\section*{Appendix: The steady-state assumption in barrier-limited capture}

\subsection*{Where the assumption enters}

An immobile substitutional carbon atom in silicon is modelled as an isolated sphere of capture radius $R$. Self-interstitials diffuse around it with diffusivity $D$, feel no force for $r>R$, and have concentration $c_0$ far away. A pair in contact reacts irreversibly with intrinsic rate constant $k_a$ (volume per time), so that
\begin{equation}
4\pi R^2D\,\left.\frac{\partial c}{\partial r}\right|_{R}=k_a\,c(R,t)\equiv k(t)\,c_0 .
\label{eq:bc}
\end{equation}
The assumption examined here is $\partial c/\partial t=0$. It makes $r^2\,\partial c/\partial r$ independent of $r$, hence $c=c_0(1-R_{\rm eff}/r)$. With $k_D=4\pi RD$, condition (\ref{eq:bc}) gives
\begin{equation}
R_{\rm eff}=\frac{R\,k_a}{k_D+k_a},\qquad
k=4\pi D R_{\rm eff}=\frac{k_Dk_a}{k_D+k_a}.
\label{eq:steady}
\end{equation}
Thus $1/k=1/k_D+1/k_a$: the diffusion and reaction resistances add in series.

\subsection*{The first correction}

Now let $c$ depend on time, starting from $c=c_0$ for all $r>R$ at $t=0$. The function $u=r(1-c/c_0)$ obeys $\partial u/\partial t=D\,\partial^2u/\partial r^2$ with $u=0$ initially. Its Laplace transform, $\tilde u(s)=\int_0^\infty e^{-st}u\,dt$, that decays at large $r$ is $\tilde u=A\,e^{-q(r-R)}$ with $q=\sqrt{s/D}$. The transform of (\ref{eq:bc}) fixes $A$ and yields
\begin{equation}
A=\frac{R\,k_a}{s\,[k_D(1+qR)+k_a]},\qquad
\tilde k=\frac{k_Dk_a(1+qR)}{s\,[k_D(1+qR)+k_a]} .
\end{equation}
Splitting off the steady part $k/s$ and inverting the remainder gives
\begin{equation}
k(t)=k\left[1+\frac{k_a}{k_D}\,e^{x^2}\operatorname{erfc}x\right],\qquad
x=\left(1+\frac{k_a}{k_D}\right)\frac{\sqrt{Dt}}{R}.
\label{eq:full}
\end{equation}
At $t=0$ this equals $k_a$, because the contact concentration is still $c_0$. For late times, write
\begin{equation}
e^{x^2}\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2xy}\,dy .
\end{equation}
Since $1-y^2\le e^{-y^2}\le1$, the right-hand side lies between $(1-1/2x^2)/(\sqrt\pi\,x)$ and $1/(\sqrt\pi\,x)$. For $x\gg1$ the first correction is therefore
\begin{equation}
\frac{k(t)}{k}-1\simeq\delta(t)=\frac{R_{\rm eff}}{\sqrt{\pi Dt}} .
\label{eq:delta}
\end{equation}
It is positive, and its length scale is the effective radius $R_{\rm eff}$.

\subsection*{Size at the annealing temperature}

Take 750\,$^\circ$C and a carbon concentration $C=$ 10¹⁹ cm$^{-3}$. The model assumes $R=$ 0.5 nm and the contact law
\begin{equation}
k_a=4\pi R^2\,\frac{D}{a}\,e^{-E/k_BT},\qquad
\frac{k_a}{k_D}=\frac{R}{a}\,e^{-E/k_BT},
\end{equation}
with an assumed jump length $a=$ 0.25 nm and an assumed extra barrier $E=$ 0.1 eV. Then $k_a/k_D=$ 0.643 and $R_{\rm eff}=$ 0.196 nm.

The evaluation time is set by the volume per carbon atom. A sphere of that volume has radius $d=(3/4\pi C)^{1/3}=$ 2.88 nm, and the diffusion length $\sqrt{Dt}$ reaches $d$ at $t_d=d^2/D$. For an assumed $D=$ 10⁻⁶ cm$^2$/s, $t_d=$ 82.9 ns. With the isolated-sphere premise retained up to this time,
\begin{equation}
\delta(t_d)=\frac{R_{\rm eff}}{\sqrt\pi\,d},
\end{equation}
which is 3.84\,\%. The full expression (\ref{eq:full}) gives 3.81\,\%. In this model $D$ sets the time $t_d$ but cancels from the correction there, which grows as $C^{1/3}$ at fixed $R_{\rm eff}$.

The first correction $\delta(t)$ is compared with the full relative excess $k(t)/k-1$ from (\ref{eq:full}) as the diffusion length $\sqrt{Dt}$ grows, with $R=$ 0.5 nm and $k_a/k_D=$ 0.643 held fixed. The two curves merge at large diffusion lengths and nearly coincide at $\sqrt{Dt}=d$, marked by the vertical line. At small diffusion lengths $\delta$ keeps rising, whereas the full excess levels off towards $k_a/k_D$.

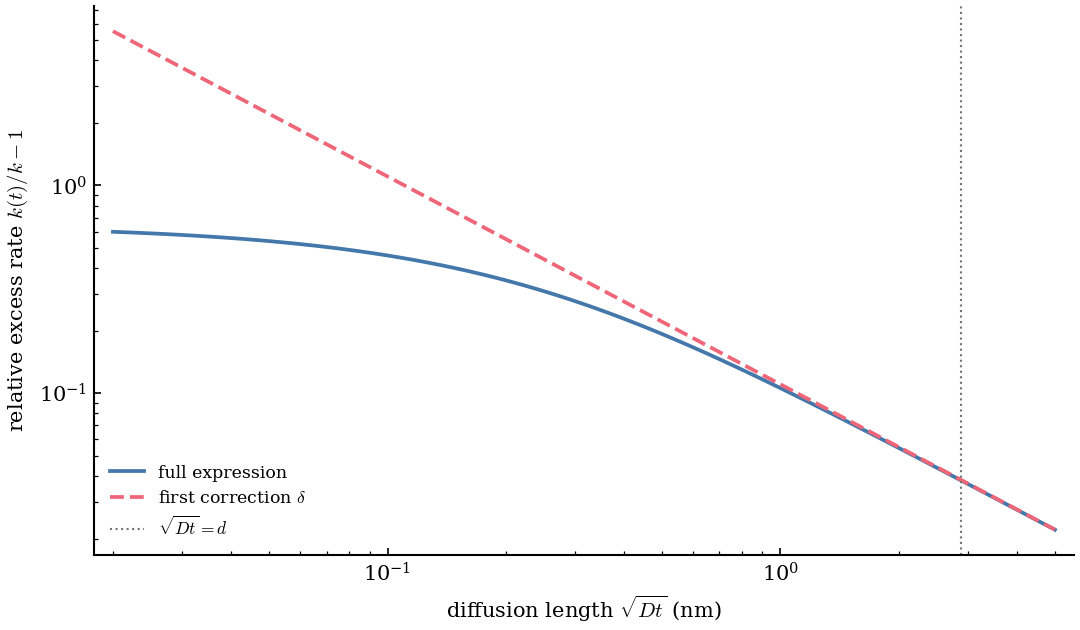

